## Sign of the shear splitting at the X point of silicon

Without strain, the two lowest conduction bands of silicon are degenerate at $X=(0,0,1)\,2\pi/a$. In a plane-wave picture without spin-orbit coupling, the two states, $A$ and $B$, differ in their transverse components: each contains a standing wave along a different face diagonal. A tensor shear $\varepsilon_{xy}$ splits them by $E_B-E_A=2D\varepsilon_{xy}$. The sign of $D$ can be traced to the spacing of the wave crests, drawn here for a greatly exaggerated shear.

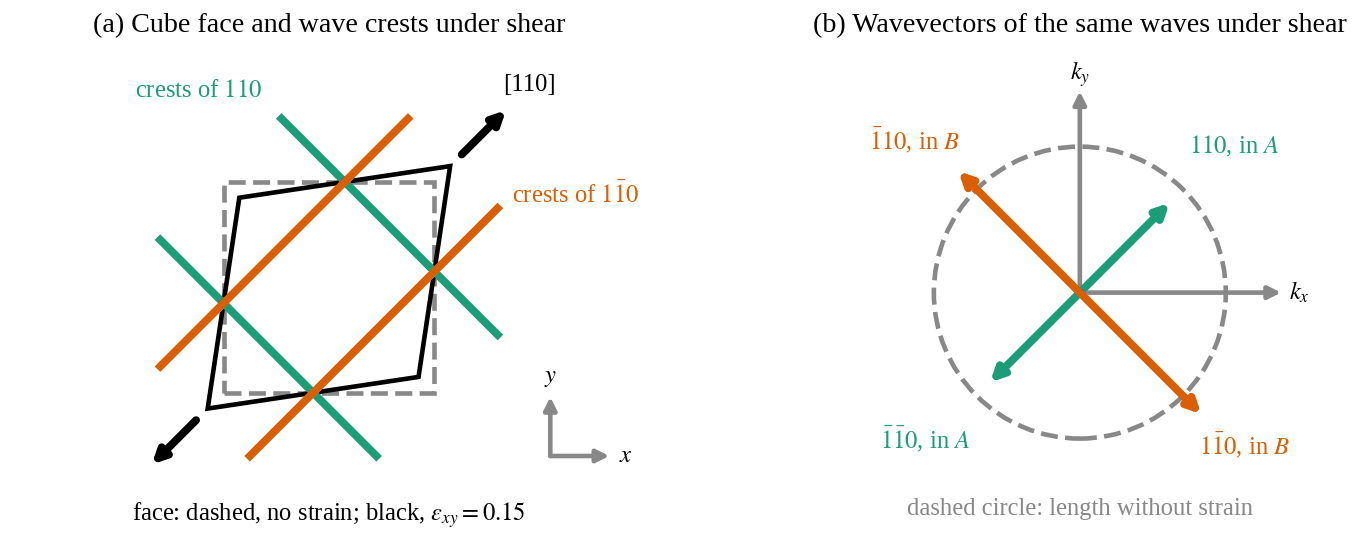

In (a), the crests keep passing through the midpoints of the face's sides, so the deformation of the lattice sets their spacing. In (b), the kinetic energy of each component scales as the square of its arrow length. The state whose arrows end inside the circle is therefore lowered, which makes this contribution to $D$ positive. The potential changes too; a pseudopotential calculation that includes this change also gives $D>0$.

The short and long arrows reach $1/1.15\approx0.87$ and $1/0.85\approx1.18$ of the circle's radius, giving kinetic-energy factors of $1/1.15^2\approx0.76$ and $1/0.85^2\approx1.38$. The linear factors, $1\mp2\varepsilon_{xy}$, would be 0.70 and 1.30. Both exact factors lie higher: at second order the shear raises both components, a common shift that $D$ does not describe.